Dear colleague,

The salt residue on your 60 °C chamber wall can leave in steady sublimation no faster than a limit set by its dissociation constant and the masses of three molecules. I derive that limit twice, first from surface rate equations and then from the second law with a count of outgoing molecular states. After that I list what each route assumes and put model numbers on your wall.

## The result and its conventions

The residue is ammonium fluorosilicate, which dissociates as

$$(\mathrm{NH_4})_2\mathrm{SiF_6(s)} \rightleftharpoons \mathrm{SiF_4(g)} + 2\,\mathrm{NH_3(g)} + 2\,\mathrm{HF(g)} .$$

I number the gases $i=1,2,3$ in this order, so the stoichiometric numbers are $\nu_1=1$, $\nu_2=2$, $\nu_3=2$, with sum 5. The molar masses are $M_i$. The dissociation constant is the product of equilibrium partial pressures,

$$K = p_1\,p_2^2\,p_3^2 ,$$

and carries the unit pressure$^5$. The salt flux $J$ counts moles of formula units lost per area and time. Sublimation is congruent when the gases leave in the ratio in which the salt supplies them:

$$J_1 = J,\qquad J_2 = 2J,\qquad J_3 = 2J .$$

The result is

$$J_{\max} = \frac{(K/16)^{1/5}}{\sqrt{2\pi RT}\,\left(M_1 M_2^2 M_3^2\right)^{1/10}} .$$

The word "maximum" refers to steady sublimation at fixed temperature, with the area of the salt surface held fixed. Both routes show that the flux cannot exceed this value, and both show what is needed to reach it.

## First derivation: rate equations and detailed balance

**Step 1: the arrival rate of a gas.** Take an ideal gas of species $i$ at pressure $p_i$ and temperature $T$. Its concentration is $p_i/RT$. With the Maxwell distribution for the velocity component $u$ normal to the wall, the molar flux that strikes the wall is

$$\frac{p_i}{RT}\int_0^\infty u\,\sqrt{\frac{M_i}{2\pi RT}}\;e^{-M_iu^2/2RT}\,du = \frac{p_i}{RT}\sqrt{\frac{RT}{2\pi M_i}} = w_i\,p_i ,$$

$$w_i = \frac{1}{\sqrt{2\pi M_iRT}} .$$

A fraction $\alpha_i\le 1$ of the arriving molecules is captured by the surface. By detailed balance this fraction is also the evaporation coefficient.

**Step 2: the adsorbed layer.** Let $n_i$ be the moles of adsorbed species $i$ per area. The salt dissociates into this layer at the one-way rate $k_f$ per area. The adsorbed molecules recombine into salt at the rate $k_r n_1n_2^2n_3^2$, and species $i$ desorbs at the rate $d_in_i$. Into vacuum, where nothing returns, the balance of each species is

$$\frac{dn_i}{dt} = \nu_i\left(k_f - k_r n_1n_2^2n_3^2\right) - d_in_i .$$

**Step 3: what equilibrium says about the constants.** Put the same surface into a closed cell until it is in equilibrium with its gas. Detailed balance then makes each process equal to its own reverse:

$$k_f = k_r\,\bar n_1\bar n_2^2\bar n_3^2, \qquad d_i\bar n_i = \alpha_iw_ip_i .$$

The bar marks equilibrium values. I solve the second relation for $\bar n_i$, insert it into the first, and use $p_1p_2^2p_3^2=K$:

$$\frac{k_f}{k_r} = K\prod_{i=1}^{3}\left(\frac{\alpha_iw_i}{d_i}\right)^{\nu_i} .$$

**Step 4: steady sublimation into vacuum.** Setting $dn_i/dt=0$ gives $d_in_i=\nu_iJ$, where

$$J = k_f-k_rn_1n_2^2n_3^2$$

is the net rate of salt loss. The steady state is therefore congruent. With $n_i=\nu_iJ/d_i$ the recombination rate becomes

$$k_r\prod_i\left(\frac{\nu_iJ}{d_i}\right)^{\nu_i} = k_r\,\frac{16\,J^5}{d_1d_2^2d_3^2} ,$$

because $1^1\cdot2^2\cdot2^2=16$. I replace $k_r$ with the relation of Step 3. The desorption constants cancel, and

$$J = k_f\left[1-\left(\frac{J}{J_\alpha}\right)^5\right], \qquad J_\alpha^5 = \frac{K}{16}\prod_i(\alpha_iw_i)^{\nu_i} .$$

Rearranged, this reads

$$\frac{J}{k_f}+\left(\frac{J}{J_\alpha}\right)^5 = 1 .$$

**Step 5: the maximum.** The left side rises steadily from zero as $J$ rises, so there is one positive solution. Both terms are positive, hence $J<J_\alpha$ for every finite $k_f$. It follows that $J/k_f<J_\alpha/k_f$, and therefore

$$1-\frac{J_\alpha}{k_f} < \left(\frac{J}{J_\alpha}\right)^5 < 1 .$$

Let $k_f$ and $k_r$ grow together at a fixed ratio, so that $K$ stays the same. The lower bound then tends to 1 and $J$ tends to $J_\alpha$. This limit is what "reversible surface dissociation" means here: dissociation and recombination are each much faster than the net loss, and they nearly cancel.

The limit $J_\alpha$ itself rises with each $\alpha_i$, and it is largest at $\alpha_1=\alpha_2=\alpha_3=1$. There

$$J_{\max}^5 = \frac{K}{16}\,w_1w_2^2w_3^2 = \frac{K}{16}\,\frac{1}{(2\pi RT)^{5/2}\,(M_1M_2^2M_3^2)^{1/2}} ,$$

and the fifth root is the stated result.

The equation of Step 4 also tells you what a finite dissociation rate costs. For unit evaporation coefficients and an assumed one-way rate $k_f$ of 10 times $J_{\max}$, its solution is $J/J_{\max}=$ 0.980.

The plot below shows this solution as $k_f$ varies, with all three evaporation coefficients held at 1 and with $K$ and $T$ fixed. A slow surface loses salt at nearly the rate $k_f$, while a fast one levels off at $J_{\max}$. The two regimes meet at $k_f=J_{\max}$, where the flux is 0.755 of the maximum.

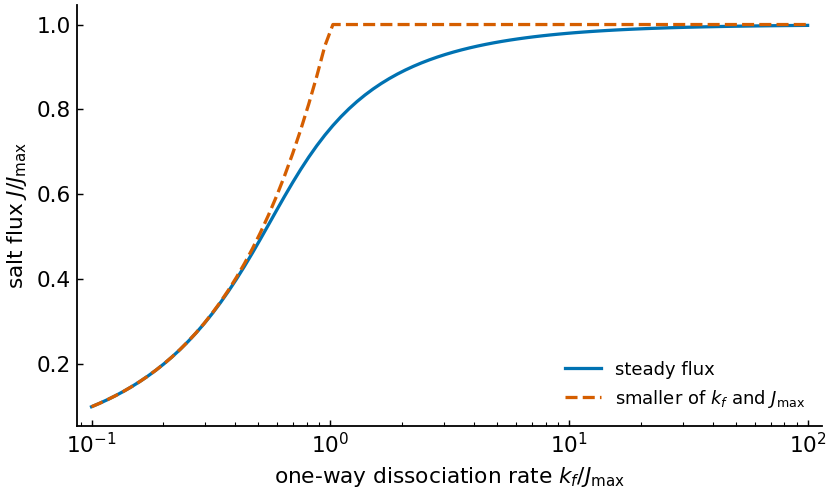

## Second derivation: second law and outgoing states

This route uses no rate law for the surface reaction and no desorption constants. It works with chemical potentials and bounds the flux from above.

**Step 1: the second law at the surface.** Let $\mu_s$ be the molar chemical potential of the salt and $\mu_i$ that of adsorbed species $i$. When the salt dissociates into the adsorbed layer at the net rate $J$ per area, this step produces entropy at the rate

$$\sigma = \frac{J}{T}\left(\mu_s-\mu_1-2\mu_2-2\mu_3\right) \ge 0 .$$

For net sublimation, $J>0$, the bracket cannot be negative:

$$\mu_1+2\mu_2+2\mu_3 \le \mu_s .$$

**Step 2: how much a surface with given $\mu_i$ can emit.** Imagine first that the adsorbed layer is in equilibrium with a dilute gas of species $i$ at the same $\mu_i$. A molecular state of energy $\varepsilon$ then holds on average $\exp[(\mu_i/N_A-\varepsilon)/k_BT]$ molecules, whether it moves towards the wall or away from it. The molecules that move away have either been emitted by the layer or been reflected. If the surface captures every arriving molecule, all of them have been emitted. If it reflects some, the emitted part is smaller.

The emission depends on the temperature and the state of the layer, and not on the arriving gas. It therefore stays the same when the gas is taken away. An upper bound on $J_i$ follows by counting the outgoing states. With momentum $\mathbf q$, molecular mass $m_i=M_i/N_A$ and internal partition function $z_i$,

$$J_i \le \frac{z_i\,e^{\mu_i/RT}}{N_Ah^3}\int_{q_z>0}\frac{q_z}{m_i}\,e^{-q^2/2m_ik_BT}\,d^3q .$$

The two momentum components along the wall contribute the factor $2\pi m_ik_BT$, and the normal component contributes $k_BT$. Thus

$$J_i \le A_i\,e^{\mu_i/RT}, \qquad A_i = \frac{z_i}{N_Ah^3}\,2\pi m_i\,(k_BT)^2 ,$$

with equality at full capture, which is a unit evaporation coefficient.

**Step 3: the chain of bounds.** In a congruent steady state $J_1J_2^2J_3^2=J(2J)^2(2J)^2=16J^5$. I apply the bound of Step 2 to each flux and then the bound of Step 1 to the exponent:

$$16J^5 \le A_1A_2^2A_3^2\,e^{(\mu_1+2\mu_2+2\mu_3)/RT} \le A_1A_2^2A_3^2\,e^{\mu_s/RT} .$$

The individual chemical potentials of the adsorbed layer have dropped out. What remains is the chemical potential of the salt.

**Step 4: the salt's chemical potential from $K$.** The pressure of the ideal gas at chemical potential $\mu_i$ follows from the same occupation, now summed over all momenta:

$$p_i = B_i\,e^{\mu_i/RT}, \qquad B_i = \frac{z_i}{h^3}\,k_BT\,(2\pi m_ik_BT)^{3/2} .$$

In a closed cell at equilibrium $\mu_1+2\mu_2+2\mu_3=\mu_s$, so

$$K = p_1p_2^2p_3^2 = B_1B_2^2B_3^2\,e^{\mu_s/RT} .$$

Eliminating $e^{\mu_s/RT}$ gives

$$16J^5 \le K\,\frac{A_1}{B_1}\left(\frac{A_2}{B_2}\right)^2\left(\frac{A_3}{B_3}\right)^2 .$$

In each ratio the internal partition function and Planck's constant cancel:

$$\frac{A_i}{B_i} = \frac{1}{N_A\sqrt{2\pi m_ik_BT}} = \frac{1}{\sqrt{2\pi M_iRT}} .$$

The last form uses $N_Am_i=M_i$ and $N_Ak_B=R$. Hence

$$J \le \frac{(K/16)^{1/5}}{\sqrt{2\pi RT}\,(M_1M_2^2M_3^2)^{1/10}} = J_{\max} .$$

**Step 5: the bound can be reached.** Equality needs two things: full capture of all three gases, and zero entropy production in the dissociation step. These conditions are compatible with congruent loss. At full capture the three fluxes fix the three chemical potentials through $e^{\mu_i/RT}=\nu_iJ/A_i$, and the condition $\mu_1+2\mu_2+2\mu_3=\mu_s$ then fixes $J$ at $J_{\max}$. Zero entropy production at a finite rate is the limit of infinitely fast dissociation and recombination, in agreement with the first route.

## What each route assumes

Both routes share these premises:

- The surface is flat and stays covered with pure salt.
- The salt and the adsorbed layer have one temperature $T$, that of the wall.
- The gases are ideal, and the salt leaves as SiF$_4$, NH$_3$ and HF alone.
- The adsorbed layer is steady, so that the loss is congruent.
- No emitted molecule returns, and no other source supplies the three gases.
- Emission depends on the state of the surface and not on the arriving gas.
- The salt has the same chemical potential in vacuum as in the closed cell where $K$ is defined.

The first route assumes more about the mechanism. Dissociation and recombination follow one mass-action law with constant $k_f$ and $k_r$, desorption is linear in $n_i$, and the capture fractions $\alpha_i$ are the same in vacuum as at equilibrium. In return it gives the flux for a finite dissociation rate and for evaporation coefficients below one.

The second route assumes that each adsorbed species is thermalised, so that it has a chemical potential. It also assumes that the second law applies to dissociation as a separate step, which is not driven by a plasma, by light or by another reaction. The order of the elementary steps and the dependence of desorption on coverage do not enter. In return it gives a bound, and it does not say how far a slow surface falls below it.

## Your wall in numbers

To evaluate the formula I need $K$ at 60 °C. I assume a total pressure $P$ of 0.01 Pa over the salt in a closed cell whose gas comes from the salt alone. All numbers that follow from it belong to this model. The gas in the cell has the stoichiometric composition, so the partial pressures are $P/5$, $2P/5$ and $2P/5$, and

$$K = 16\left(\frac{P}{5}\right)^5 .$$

This is 5.12 × 10⁻¹³ Pa$^5$. The factor 16 now cancels from the flux:

$$J_{\max} = \frac{P/5}{\sqrt{2\pi M_gRT}}, \qquad M_g = \left(M_1M_2^2M_3^2\right)^{1/5} .$$

The three gases act together like one gas with the weighted geometric mean mass $M_g$, here 26.1 g/mol. The flux is

$J_{\max}=$ 9.39 × 10⁻⁵ mol/(m² s).

Multiplied by the molar mass of the salt, 178 g/mol, this is a mass loss of 0.0167 g/(m² s). For an assumed uniform residue of 1 g/m², the shortest clearing time is 59.8 s.

**The surface does not keep the closed-cell composition.** Define the effective pressure of species $i$ as the pressure of the gas that would be in equilibrium with the adsorbed layer. At $J_{\max}$ it equals $\nu_iJ_{\max}/w_i$.

| Gas | $M_i$ (g/mol) | Closed cell (Pa) | Effective, into vacuum (Pa) |
|---|---|---|---|
| SiF$_4$ | 104 | 0.00200 | 0.00399 |
| NH$_3$ | 17.0 | 0.00400 | 0.00323 |
| HF | 20.0 | 0.00400 | 0.00350 |

The heavy SiF$_4$ escapes slowly at a given pressure, so it builds up in the layer until its flux matches the supply. The two light gases are depleted, and the product $p_1p_2^2p_3^2$ stays equal to $K$. If you inserted the closed-cell pressure of SiF$_4$ into $J=w_1p_1$, you would miss this shift and obtain $\sqrt{M_g/M_1}=$ 0.501 of the correct flux.

**Returning gas lowers the flux.** Suppose that the chamber holds partial pressures $p_i^b$ of the three gases. With full capture and fast dissociation, the layer must emit $\nu_iJ+w_ip_i^b$ of each species, and equilibrium with the salt requires

$$\prod_i\left(\frac{\nu_iJ}{w_i}+p_i^b\right)^{\nu_i} = K .$$

For $J>0$ the left side increases with $J$ and with every $p_i^b$. Any added pressure must therefore be paid for by a smaller $J$. For an assumed NH$_3$ background of 0.01 Pa and no other returning gas, the solution is $J/J_{\max}=$ 0.432, and the clearing time grows to 139 s.

**The fifth root softens errors in $K$ and weakens the effect of temperature.** To double $J_{\max}$ at fixed temperature, $K$ must rise by the factor $2^5$. For the temperature dependence, let $\Delta H$ be the enthalpy of dissociation per mole of salt. The van 't Hoff equation for ideal gases, $d\ln K/dT=\Delta H/RT^2$, gives the apparent activation energy

$$E = RT^2\,\frac{d\ln J_{\max}}{dT} = \frac{\Delta H}{5}-\frac{RT}{2} .$$

The second term comes from the factor $1/\sqrt T$ and amounts to 1.38 kJ/mol at your wall temperature. If you measure the mass loss of a salt-covered coupon at several wall temperatures under the premises of this limit, the slope of $\ln J$ against $1/T$ is $-E/R$. The dissociation enthalpy per mole of salt is then $5(E+RT/2)$, and not $E$ itself.